# Screening capacitance of a finite-thickness metal electrode

**The claim and its conventions.** A metal layer fills $0<x<d$, and a dielectric of thickness $t$ and relative permittivity $k_d$ fills $-t<x<0$. All quantities depend on $x$ alone. The elementary charge is $e>0$, so an electron carries $-e$. The metal has a background relative permittivity $k_e$, which describes its polarisation apart from the mobile electrons, and a density of states $g_F$ at the Fermi level, per volume and energy, with both spins counted. Write

$$\varepsilon=\varepsilon_0k_e,\qquad \lambda=\sqrt{\frac{\varepsilon_0k_e}{e^2g_F}},\qquad s=\frac d\lambda .$$

Equivalent oxide thickness (EOT) is the thickness of a layer of relative permittivity $k_{ox}=$ 3.9 that has a given inverse capacitance per area. The claim is that the metal adds

$$\mathrm{EOT}_e=k_{ox}\frac{\lambda}{k_e}\coth\frac d\lambda\quad\text{(one face charged)},$$

$$\mathrm{EOT}_e=k_{ox}\frac{\lambda}{k_e}\coth\frac d{2\lambda}\quad\text{(at each of two equally charged faces)}.$$

The comments below supply the steps from linear Thomas-Fermi theory to these two lines.

## Comments on the premises

**1. "The potential of the electrode."** Two potentials must be kept apart. The electrostatic potential $\phi(x)$ varies inside the metal. The electrochemical potential of the electrons,

$$\tilde\mu=\mu(n(x))-e\phi(x),$$

is uniform, because the metal is taken to be in equilibrium. Here $\mu(n)$ is the chemical potential measured from the local band edge, and $n$ is the electron density. Let $n_0$ be the density of the neutral metal and $\mu_0=\mu(n_0)$. Define a constant $\phi_m$ by

$$\tilde\mu=\mu_0-e\phi_m .$$

A voltmeter compares electrochemical potentials. For a given metal $\mu_0$ is fixed, so a change of its voltage is a change of $\phi_m$. The constant $\phi_m$ is also the value that $\phi$ takes wherever the metal is locally neutral. A thin layer need not contain such a place, yet $\phi_m$ remains defined.

**2. "The induced density is proportional to the potential."** Subtracting the two expressions for $\tilde\mu$ gives

$$\mu(n)-\mu_0=e\,u(x),\qquad u(x)=\phi(x)-\phi_m .$$

Now take the density of states to equal $g_F$ at all energies where the occupation changes. With the Fermi function $f$ at a fixed temperature,

$$n-n_0=g_F\int\left[f(E-\mu)-f(E-\mu_0)\right]dE .$$

The bracket equals $\int_{\mu_0}^{\mu}[-f'(E-m)]\,dm$. Integrating over $E$ first gives 1 for each $m$, because $f$ falls from 1 to 0. Hence

$$n-n_0=g_F(\mu-\mu_0)=e\,g_F\,u .$$

The temperature has dropped out. Under this premise, linearity follows without an expansion in $u$.

**3. "Screening turns Poisson's equation into an exponential law."** The charge density is

$$\rho=-e(n-n_0)=-e^2g_Fu .$$

The displacement is $D=-\varepsilon u'$, since $\phi$ and $u$ differ by a constant. Gauss's law $D'=\rho$ then reads

$$-\varepsilon u''=-e^2g_Fu\quad\Longrightarrow\quad u''=\frac{u}{\lambda^2}.$$

The two minus signs cancel, so the solutions are hyperbolic rather than oscillating. The sign of $\rho$ also fixes the sign of $u$: where the metal is positively charged, $\phi$ lies below $\phi_m$.

## Comments on the boundary conditions

**4. "The charge on a face."** In this theory the charge is spread through the layer, so a face charge needs a definition. Define it by the flux that leaves through the face:

$$\sigma_1=-D(0),\qquad \sigma_2=D(d).$$

The signs follow from the outward normals, which point along $-x$ at $x=0$ and along $+x$ at $x=d$. Integrating $D'=\rho$ gives

$$\int_0^d\rho\,dx=D(d)-D(0)=\sigma_1+\sigma_2 .$$

The sum is therefore the total charge per area. No separate sheet charge is placed at the interfaces, so $D$ is continuous there and $\sigma_1$ is set by the field in the dielectric. In terms of $u$,

$$u'(0)=\frac{\sigma_1}{\varepsilon},\qquad u'(d)=-\frac{\sigma_2}{\varepsilon}.$$

"Charged on one face" means $\sigma_2=0$: no flux leaves through the far face. It does not mean that $\rho(d)$ vanishes.

**5. "The solution is."** Each boundary condition can be served by a function whose slope vanishes at the other face. These functions are $\cosh[(d-x)/\lambda]$ and $\cosh(x/\lambda)$. Fixing their coefficients by the slopes gives

$$u(x)=-\frac{\lambda}{\varepsilon\sinh s}\left[\sigma_1\cosh\frac{d-x}{\lambda}+\sigma_2\cosh\frac x\lambda\right].$$

At $x=0$ the second term has zero slope. The first has slope $+\sigma_1/\varepsilon$, because differentiating $d-x$ supplies a minus sign. At $x=d$ the roles are exchanged, and the slope is $-\sigma_2/\varepsilon$.

There is no other solution. The difference $w$ of two solutions obeys $w''=w/\lambda^2$ with $w'=0$ at both faces. Multiplying by $w$ and integrating by parts gives

$$\int_0^d\left(w'^2+\frac{w^2}{\lambda^2}\right)dx=\left[ww'\right]_0^d=0,$$

and a vanishing integral of squares requires $w=0$.

## Comments on the two results

**6. "The voltage lost in the electrode."** The loss at a face is the electrode potential minus the electrostatic potential at that face. Setting $x=0$ and $x=d$ in the solution gives

$$V_1=\phi_m-\phi(0)=\frac{\lambda}{\varepsilon}\left[\sigma_1\coth s+\frac{\sigma_2}{\sinh s}\right],$$

$$V_2=\phi_m-\phi(d)=\frac{\lambda}{\varepsilon}\left[\frac{\sigma_1}{\sinh s}+\sigma_2\coth s\right].$$

The cross terms are equal. Charge drawn to one face changes the loss at the other by the same coefficient in either direction. Both claims are special cases of this pair.

**7. "For one charged face, the hyperbolic cotangent appears."** Put $\sigma_2=0$ and $\sigma_1=\sigma$. Then

$$V_1=\frac{\sigma\lambda}{\varepsilon}\coth\frac d\lambda,\qquad C_e=\frac{\sigma}{V_1}=\frac{\varepsilon_0k_e}{\lambda}\tanh\frac d\lambda .$$

This $C_e$ is the screening capacitance per area.

**8. Why not the potential difference between the two faces?** With $\sigma_2=0$ that difference is

$$\phi(d)-\phi(0)=V_1-V_2=\frac{\sigma\lambda}{\varepsilon}\,\frac{\cosh s-1}{\sinh s}=\frac{\sigma\lambda}{\varepsilon}\tanh\frac s2 .$$

It tends to zero as $d\to0$, whereas $V_1$ diverges. The missing part is $V_2=\sigma\lambda/(\varepsilon\sinh s)$, the offset between $\phi_m$ and the potential at the far face. This offset is the change of chemical potential at $x=d$, divided by $e$ and with its sign reversed. A voltage source has to supply it, because the source acts on $\tilde\mu$ and not on $\phi$ alone.

**9. "For two charged faces, replace $d$ by $d/2$."** Put $\sigma_1=\sigma_2=\sigma$. The bracket in comment 6 becomes

$$\coth s+\frac1{\sinh s}=\frac{\cosh s+1}{\sinh s}=\frac{2\cosh^2(s/2)}{2\sinh(s/2)\cosh(s/2)}=\coth\frac s2 .$$

Therefore

$$V_1=V_2=\frac{\sigma\lambda}{\varepsilon}\coth\frac d{2\lambda}.$$

Symmetry gives the same answer. The potential is even about $x=d/2$, so $D$ vanishes on the mid-plane. Each half is then a layer of thickness $d/2$ charged on one face.

The charge $\sigma$ here belongs to one face, and the total charge per plan area is $2\sigma$. The ratio of the two-face loss to the one-face loss, at the same charge per face, is

$$\frac{\coth(s/2)}{\coth s}=1+\frac1{\cosh s}.$$

It lies between 1 for a thick layer and 2 for a thin one. In the thin layer both faces draw on the same electronic states.

**10. "The penalties add as thicknesses."** Let the other plate, at $x=-t$, be an ideal conductor without screening loss. In the dielectric $D=-\sigma$, so its field is $-\sigma/(\varepsilon_0k_d)$ and

$$\phi(0)-\phi(-t)=\frac{\sigma t}{\varepsilon_0k_d}.$$

Let $V$ be the voltage measured from the uncharged state. Contact potentials and interface dipoles that do not depend on $\sigma$ then cancel. For one charged face,

$$\frac V\sigma=\frac{t}{\varepsilon_0k_d}+\frac{\lambda}{\varepsilon_0k_e}\coth\frac d\lambda .$$

Multiplication by $\varepsilon_0k_{ox}$ converts each inverse capacitance into an EOT:

$$\mathrm{EOT}=k_{ox}\frac t{k_d}+k_{ox}\frac\lambda{k_e}\coth\frac d\lambda .$$

The second term is the first claim. Using the voltage of comment 9 instead gives the second claim, with capacitance referred to the area of one face.

## Comments on limits and energy

**11. "A thick electrode."** As $s\to\infty$, $\coth s\to1$, and

$$\mathrm{EOT}_e\to k_{ox}\frac{\lambda}{k_e}=k_{ox}\sqrt{\frac{\varepsilon_0}{e^2g_Fk_e}} .$$

A larger $k_e$ lengthens $\lambda$ but lowers the penalty, because the field in the screening region falls faster than its width grows. The approach to the limit follows from

$$\coth s-1=\frac{2}{e^{2s}-1}.$$

The relative excess over the thick-layer value thus equals a chosen $\eta$ at

$$d_\eta=\frac\lambda2\ln\left(1+\frac2\eta\right).$$

With two equally charged faces the required thickness is $2d_\eta$.

**12. "A thin electrode."** For small $s$, $\coth s=1/s+s/3+O(s^3)$. Since $\lambda^2/k_e=\varepsilon_0/(e^2g_F)$,

$$\mathrm{EOT}_e=k_{ox}\left[\frac{\varepsilon_0}{e^2g_Fd}+\frac{d}{3k_e}+O(d^3)\right].$$

The first term belongs to the capacitance $e^2g_Fd$, the quantum capacitance of the layer's states. It does not contain $k_e$. The second term is electrostatic. When the charge is spread evenly, $D=-\sigma(1-x/d)$, and the field energy per area is

$$\frac1{2\varepsilon}\int_0^dD^2dx=\frac{\sigma^2}{2}\,\frac{d}{3\varepsilon},$$

which is the energy of an inverse capacitance $d/(3\varepsilon)$.

The passage from the thin-layer term to the thick-layer limit of comment 11 is plotted as $\mathrm{EOT}_e$ in units of $k_{ox}\lambda/k_e$ against $d/\lambda$, a scaling that leaves no other parameter. With one charged face, the penalty follows the quantum-capacitance term $\lambda/d$ in a thin layer and levels off at 1 in a thick one. The curve for two equally charged faces has the same shape, shifted to twice the thickness.

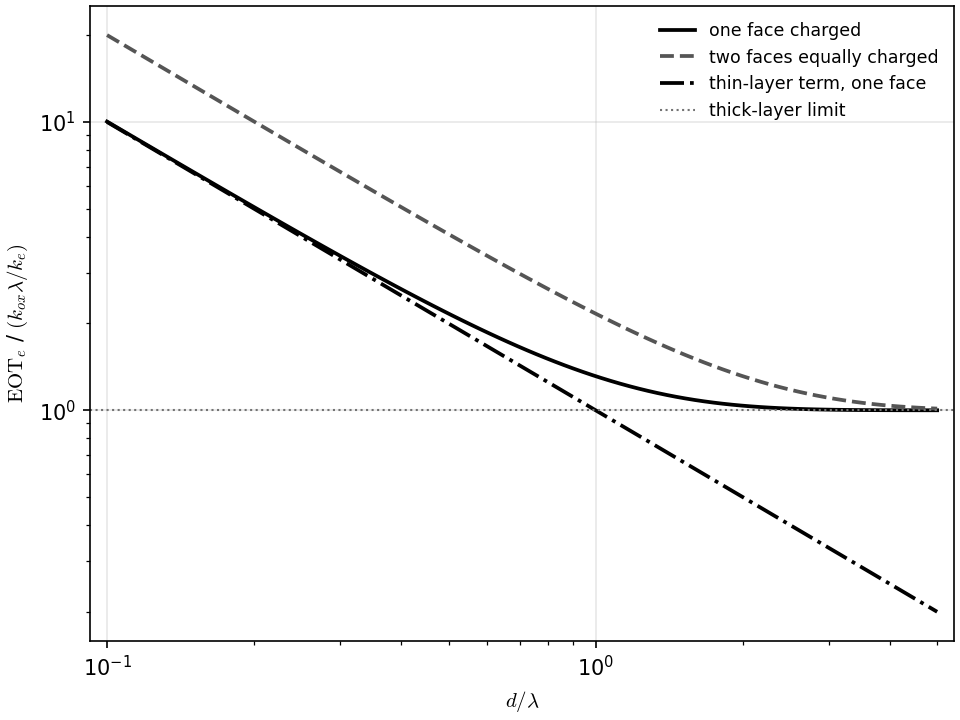

**13. "Where the energy sits."** Changing the density by $\delta n=n-n_0$ changes the electronic free energy per volume by $\mu_0\,\delta n+\delta n^2/(2g_F)$, because $d\mu/dn=1/g_F$. The first term integrates to $-\mu_0\sigma/e$. It is linear in $\sigma$ and yields a constant voltage offset. With $\delta n=eg_Fu$, the remaining energy per area is

$$U=\frac12\int_0^d\left(\varepsilon u'^2+e^2g_Fu^2\right)dx=\frac\varepsilon2\left[uu'\right]_0^d .$$

For one charged face, $u'(d)=0$, $u'(0)=\sigma/\varepsilon$ and $u(0)=-V_1$. Thus

$$U=\frac12\sigma V_1=\frac{\sigma^2}{2C_e},$$

and $dU/d\sigma=V_1$, in agreement with comment 7. The two parts of the integral are proportional to

$$\int_0^s\sinh^2y\,dy=\frac{\sinh2s}4-\frac s2,\qquad \int_0^s\cosh^2y\,dy=\frac{\sinh2s}4+\frac s2 .$$

Their fractions of $U$ are therefore

$$\frac12-\frac{s}{\sinh2s}\ \text{(field)},\qquad \frac12+\frac{s}{\sinh2s}\ \text{(filling of states)}.$$

A thick layer shares the energy equally. In the limit of a thin layer the filling of states takes all of it.

**14. "Insert the density of states."** The product $e^2g_F$ requires $g_F$ per joule and cubic metre when the other quantities are in SI units. If $g_F$ is stated per electronvolt, its value per joule is larger by the number of electronvolts in a joule. A density of states per formula unit must first be divided by the volume of that unit. If a nonmagnetic metal is entered with one spin alone, $g_F$ is too small by a factor 2, and both $\lambda$ and the thick-layer penalty come out too large by $\sqrt2$.

## Numerical comment: a thin electrode under rutile TiO₂

**15. The model.** A layer 1 nm thick stands in for RuO₂ beneath 8 nm of rutile TiO₂. Its parameters are assumed: $k_e=$ 10 and $g_F=$ 5 × 10²² eV⁻¹ cm⁻³. The TiO₂ film is assumed to have its $c$ axis along the field and to keep the bulk static constant $k_d=$ 170 (compiled value, Crystal data cards). The far face of the electrode carries no flux, and the upper plate is an ideal conductor.

The screening length and the thickness ratio are

$\lambda=$ 0.105 nm, $\quad d/\lambda=$ 9.51.

The contributions to the EOT are:

| Contribution | EOT (nm) |
|---|---|
| TiO₂ film, $k_{ox}t/k_d$ | 0.184 |
| Electrode, one face charged | 0.0410 |
| Sum | 0.225 |

The electrode supplies 18.3 percent of the sum. The capacitance per area is 0.154 F/m².

**16. What the finite thickness contributes.** The relative excess over an infinitely thick electrode is $\coth s-1=$ 1.1 × 10⁻⁸. If both faces carried equal charge, the excess at each would be $\coth(s/2)-1=$ 1.5 × 10⁻⁴. For one charged face, an excess of $\eta=$ 0.01 is reached at $d_\eta=$ 0.279 nm. For two, it is reached at 0.558 nm. Both thicknesses are below that of the model layer, so its penalty is set by $\lambda/k_e$ to within $\eta$ in either case.

**17. The energy range that was used.** At 0.5 V from the uncharged state, the loss in the electrode is $V_1=$ 91.3 mV. The local chemical potential at the charged face therefore shifts by 91.3 meV in magnitude. The premise of comment 2 requires a constant density of states over this shift and over the thermal width of the Fermi function on either side. Under that premise and the assumed parameters, the one-face penalty of the model electrode is 0.0410 nm of EOT.